# Inverse-square potential: limit point, limit circle and fall to the centre

**Conventions.** On $L^2(0,\infty)$ let
$$H_\nu=-\frac{d^2}{dr^2}+\frac{\nu^2-\tfrac14}{r^2},\qquad D(H_\nu)=C_c^\infty(0,\infty),$$
with $\nu^2$ real: either $\nu\ge 0$ or $\nu=is$ with $s>0$. Inner products are antilinear in the first entry. The adjoint $H_\nu^*$ acts by the same expression on all $u\in L^2$ with $u,u'$ locally absolutely continuous and $H_\nu^*u\in L^2$. Eigenvalues $E$ have the dimension of an inverse squared length; for a particle of mass $M$ the energy is $\hbar^2E/2M$. Inside logarithms and non-integer powers, $r$ is measured in a fixed unit of length.

An endpoint is *limit circle* if all solutions of $-u''+(\nu^2-\frac14)u/r^2=\lambda u$ are square integrable near it, and *limit point* otherwise.

## Problem 1. Deficiency indices

Find the number of square-integrable solutions of $H_\nu^*u=\pm iu$, and classify both endpoints.

**Solution.** Put $\lambda=\pm i$ and $\kappa^2=-\lambda$ with $\operatorname{Re}\kappa>0$. The equation becomes
$$u''=\Big(\kappa^2+\frac{\nu^2-\frac14}{r^2}\Big)u,\qquad u=\sqrt r\,\big[A\,K_\nu(\kappa r)+B\,I_\nu(\kappa r)\big].$$

*At infinity.* $\sqrt r\,I_\nu(\kappa r)$ grows like $e^{\kappa r}$ and $\sqrt r\,K_\nu(\kappa r)$ decays like $e^{-\kappa r}$. Infinity is limit point, and $B=0$.

*At the origin.* To leading order, up to constant factors,

- $\nu>0$: $\sqrt r\,K_\nu\sim r^{1/2-\nu}$;
- $\nu=0$: $\sqrt r\,K_0\sim -\sqrt r\,\ln r$;
- $\nu=is$: $\sqrt r\,K_{is}$ is $\sqrt r$ times a bounded function.

For $\nu>0$ the integral $\int_0 r^{1-2\nu}dr$ converges if and only if $\nu<1$. The other two cases are square integrable. The solution $\sqrt r\,I_\nu$ is of order $r^{1/2+\operatorname{Re}\nu}$ and is square integrable at the origin in every case.

| $\nu$ | origin | deficiency indices |
|---|---|---|
| $\nu\ge1$ | limit point | $(0,0)$ |
| $0\le\nu<1$ | limit circle | $(1,1)$ |
| $\nu=is$ | limit circle | $(1,1)$ |

By von Neumann's theorem $H_\nu$ is essentially self-adjoint for $\nu\ge1$. In the other two cases its self-adjoint extensions form a family with one real parameter.

## Problem 2. The extensions as boundary conditions

For the limit-circle cases, write the extensions as conditions at $r=0$.

**Solution.** Take real zero-energy solutions $\phi_1,\phi_2$ with Wronskian $w=\phi_1\phi_2'-\phi_1'\phi_2$:

| $\nu$ | $\phi_1$ | $\phi_2$ | $w$ |
|---|---|---|---|
| $0<\nu<1$ | $r^{1/2+\nu}$ | $r^{1/2-\nu}$ | $-2\nu$ |
| $0$ | $\sqrt r$ | $\sqrt r\ln r$ | $1$ |
| $is$ | $\sqrt r\cos(s\ln r)$ | $\sqrt r\sin(s\ln r)$ | $s$ |

Let $u\in D(H_\nu^*)$ and $f=H_\nu^*u$. Variation of constants gives $u=a\phi_1+b\phi_2+u_p$ with
$$u_p(r)=\frac1w\int_0^r\big[\phi_1(r)\phi_2(t)-\phi_2(r)\phi_1(t)\big]f(t)\,dt .$$
By the Cauchy–Schwarz inequality $u_p=O(r^{3/2})$ and $u_p'=O(r^{1/2})$, with an extra factor $|\ln r|$ if $\nu=0$. Hence $u_p$ drops out of all Wronskians at $r\to0$.

Near infinity $u$ and $u''$ are square integrable, so $u,u'\to0$ there. Integration by parts leaves the origin:
$$\langle H_\nu^*u,v\rangle-\langle u,H_\nu^*v\rangle=-\lim_{r\to0}(\bar u v'-\bar u'v)=-w\,(\bar a_ub_v-\bar b_ua_v).$$
For $v=u$ this vanishes if and only if $\bar a_ub_u$ is real. All pairs $(a,b)\in\mathbb C^2$ occur, so a self-adjoint domain fixes one real direction:
$$(a,b)\propto(\cos\theta,\sin\theta),\qquad 0\le\theta<\pi .$$
If $v$ makes the form vanish against this direction, $(a_v,b_v)$ lies along it too. The restriction is therefore self-adjoint.

For $\nu=is$ the condition reads
$$u\simeq C\sqrt r\,\sin\!\Big(s\ln\frac r{r_0}\Big),\qquad r\to0,$$
where $r_0$ and $r_0e^{\pi/s}$ label the same extension.

## Problem 3. Real $\nu$ below 1: at most one negative level

Show that for $0\le\nu<1$ every extension is bounded below, and find its negative eigenvalue.

**Solution.** For $\varphi\in C_c^\infty(0,\infty)$, integrating the cross term by parts gives
$$\langle\varphi,H_\nu\varphi\rangle=\int_0^\infty\Big(\Big|\varphi'-\frac{\varphi}{2r}\Big|^2+\nu^2\frac{|\varphi|^2}{r^2}\Big)dr\ \ge 0 .$$
A non-negative symmetric operator with deficiency indices $(1,1)$ has self-adjoint extensions whose negative spectrum is at most one eigenvalue. So each extension is bounded below.

An eigenfunction with $E=-\kappa^2$, $\kappa>0$, is $\sqrt r\,K_\nu(\kappa r)$. For $0<\nu<1$ and $r\to0$,
$$K_\nu(\kappa r)\simeq\tfrac12\Gamma(\nu)\Big(\frac{\kappa r}2\Big)^{-\nu}+\tfrac12\Gamma(-\nu)\Big(\frac{\kappa r}2\Big)^{\nu},$$
$$\frac ab=\frac{\Gamma(-\nu)}{\Gamma(\nu)}\Big(\frac\kappa2\Big)^{2\nu}=-\frac{\Gamma(1-\nu)}{\Gamma(1+\nu)}\Big(\frac\kappa2\Big)^{2\nu}<0 .$$
With $a/b=-L^{-2\nu}$ the level is
$$E=-\frac4{L^2}\left[\frac{\Gamma(1+\nu)}{\Gamma(1-\nu)}\right]^{1/\nu}.$$
If $a/b\ge0$ or $b=0$ there is no negative eigenvalue.

For $\nu=0$, $K_0(\kappa r)\simeq-\ln(\kappa r/2)-\gamma_E$, with $\gamma_E$ Euler's constant. Then $a/b=\ln(\kappa/2)+\gamma_E$, so each extension with $b\ne0$ has the level $\kappa=2e^{a/b-\gamma_E}$.

## Problem 4. Imaginary $\nu$: the geometric tower

For $\nu=is$ find all negative eigenvalues of the extension labelled by $r_0$.

**Solution.** Let $\gamma_s=\operatorname{Im}\ln\Gamma(1+is)$, continuous in $s$ with $\gamma_0=0$. For $x\to0$,
$$K_{is}(x)\simeq\operatorname{Re}\Big[\Gamma(is)\Big(\frac x2\Big)^{-is}\Big].$$
Insert $\Gamma(is)=\Gamma(1+is)/(is)$ and $|\Gamma(1+is)|^2=\pi s/\sinh\pi s$:
$$K_{is}(x)\simeq-\sqrt{\frac{\pi}{s\sinh\pi s}}\;\sin\!\Big(s\ln\frac x2-\gamma_s\Big).$$
The eigenfunction $\sqrt r\,K_{is}(\kappa r)$ meets the boundary condition of Problem 2 if the two phases differ by a multiple of $\pi$:
$$s\ln\frac{\kappa r_0}2-\gamma_s=-n\pi,\qquad n\in\mathbb Z .$$
Therefore
$$\boxed{E_n=-\frac{4}{r_0^2}\,e^{2(\gamma_s-n\pi)/s},\qquad \frac{E_{n+1}}{E_n}=e^{-2\pi/s}}$$
As $n\to+\infty$ the levels accumulate at zero. As $n\to-\infty$ they tend to $-\infty$. The choice of $r_0$ shifts the tower but does not remove it, so every self-adjoint extension is unbounded below.

## Problem 5. A wall at finite radius

Restrict the case $\nu=is$ to $r>R$ with $u(R)=0$. Find the negative levels and follow them as $R\to0$.

**Solution.** On $(R,\infty)$ the potential is at least $-(s^2+\frac14)/R^2$, so the operator is bounded below. The decaying solution must vanish at the wall:
$$E=-\frac{x^2}{R^2},\qquad K_{is}(x)=\int_0^\infty e^{-x\cosh t}\cos(st)\,dt=0 .$$

*Where the zeros lie.* As a function of $\tau=\ln x$, $y=K_{is}$ obeys $y''=(x^2-s^2)y$.

- Suppose $y=0$ at some $x\ge s$. Beyond it $(yy')'=y'^2+(x^2-s^2)y^2>0$, so $|y|$ grows. This contradicts the decay of $K_{is}$. All zeros have $x<s$.
- The coefficient $s^2-x^2$ in $y''+(s^2-x^2)y=0$ is below $s^2$. By Sturm comparison, neighbouring zeros are more than $\pi/s$ apart in $\ln x$.
- For $x\to0$ the form in Problem 4 gives infinitely many zeros, which approach
$$X_n=2\,e^{(\gamma_s-n\pi)/s}.$$

The ratio of successive levels thus tends to $e^{-2\pi/s}$ towards threshold. Towards threshold the levels approach those of the extension $r_0=R$: the ratio $x_n^2/X_n^2$ of corresponding levels, with $x_n$ the zero near $X_n$, tends to 1.

*Fall to the centre.* The zeros do not depend on $R$. With $x_1$ the largest, the ground level is $-x_1^2/R^2$ and tends to $-\infty$ as $R\to0$.

## Problem 6. A polarisable Li atom near a charged wire

A straight wire carries a uniform charge of one elementary charge $e$ per 200 nm. The Li atom is modelled as a point of mass $M=$ 7 amu with an assumed static polarisability volume $\alpha_v=$ 25 Å³. The wire surface is modelled as a hard wall at an assumed radius $R=$ 10 nm. Outside it the induced-dipole energy is the full potential. Classify the angular channels and find the two lowest transverse levels.

**Solution.** *Reduction.* With line charge $\lambda$ the field is $\mathcal E=\lambda/(2\pi\varepsilon_0r)$, and the polarisability is $4\pi\varepsilon_0\alpha_v$. Hence
$$U(r)=-\tfrac12\,(4\pi\varepsilon_0\alpha_v)\,\mathcal E^2=-\frac{\alpha_v\lambda^2}{2\pi\varepsilon_0\,r^2}.$$
Write the wave function as $r^{-1/2}u(r)\,e^{im\varphi}e^{ik_zz}$ with integer $m$. The factor $r^{-1/2}$ removes the first derivative of the planar Laplacian and leaves $H_\nu u=Eu$ with
$$\nu^2=m^2-g,\qquad g=\frac{M\alpha_v\lambda^2}{\pi\varepsilon_0\hbar^2}.$$
The transverse energy is $\hbar^2E/2M$. The inputs give $g=$ 0.603.

*Channels without the wall.*

| $m$ | $\nu^2$ | class at $r=0$ |
|---|---|---|
| $0$ | −0.603 | limit circle, unbounded below |
| $\pm1$ | 0.397 | limit circle, bounded below |
| $\pm2$ | 3.40 | limit point |

For $|m|\ge3$, $\nu^2$ is larger still, and the origin is limit point. All three classes of Problem 1 occur around one wire. The channels $m=0,\pm1$ each need a boundary condition, so the extensions that conserve $m$ carry three real parameters.

For $m=0$, $\nu^2=-g<0$ at any non-zero charge. A channel $m\neq0$ joins the fall when $g>m^2$. Since $g\propto\lambda^2$, this happens for $m=\pm1$ once the wire carries more than one elementary charge per 155 nm.

*Levels with the wall.* For real $\nu$,
$$K_\nu(x)=\int_0^\infty e^{-x\cosh t}\cosh(\nu t)\,dt>0,$$
so the channels $m\ne0$ have no negative level. For $m=0$, $s=\sqrt g=$ 0.776. Numerical roots of $K_{is}(x)=0$ near $X_1$ and $X_2$ are compared with these estimates:

| $n$ | $x_n$ (root) | $X_n$ (formula) | transverse energy / eV |
|---|---|---|---|
| 1 | 0.0237 | 0.0237 | −1.68 × 10⁻¹¹ |
| 2 | 4.14 × 10⁻⁴ | 4.14 × 10⁻⁴ | −5.13 × 10⁻¹⁵ |

*These are the two lowest levels.* A zero above $x_1$ would have to exceed $x_1e^{\pi/s}=$ 1.36, which is larger than $s$; Problem 5 excludes it. A zero between $x_2$ and $x_1$ would require $\ln(x_1/x_2)>2\pi/s$, whereas $\ln(x_1/x_2)=$ 4.05 and $2\pi/s=$ 8.09.

Towards small $x$ the zeros of $K_{is}(x)$ follow one another in nearly equal steps on a logarithmic axis. The function is plotted for the wire's $m=0$ channel, $s=$ 0.776, together with its small-$x$ form from Problem 4. That form has a further zero at $x=$ 1.35, above $s$, where $K_{is}$ itself stays positive and decays.

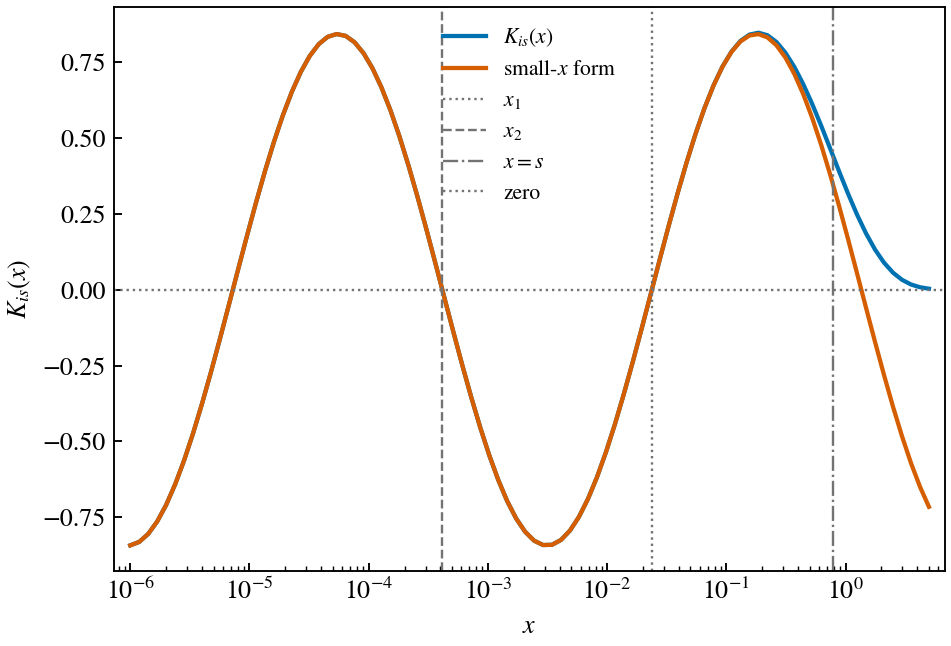

*Result.* The ratio of the two energies is 3.06 × 10⁻⁴, and $e^{-2\pi/s}=$ 3.06 × 10⁻⁴; they agree within one part in a thousand. The ground state decays over the length $R/x_1=$ 422 nm. At fixed line charge, halving $R$ multiplies each binding energy by four.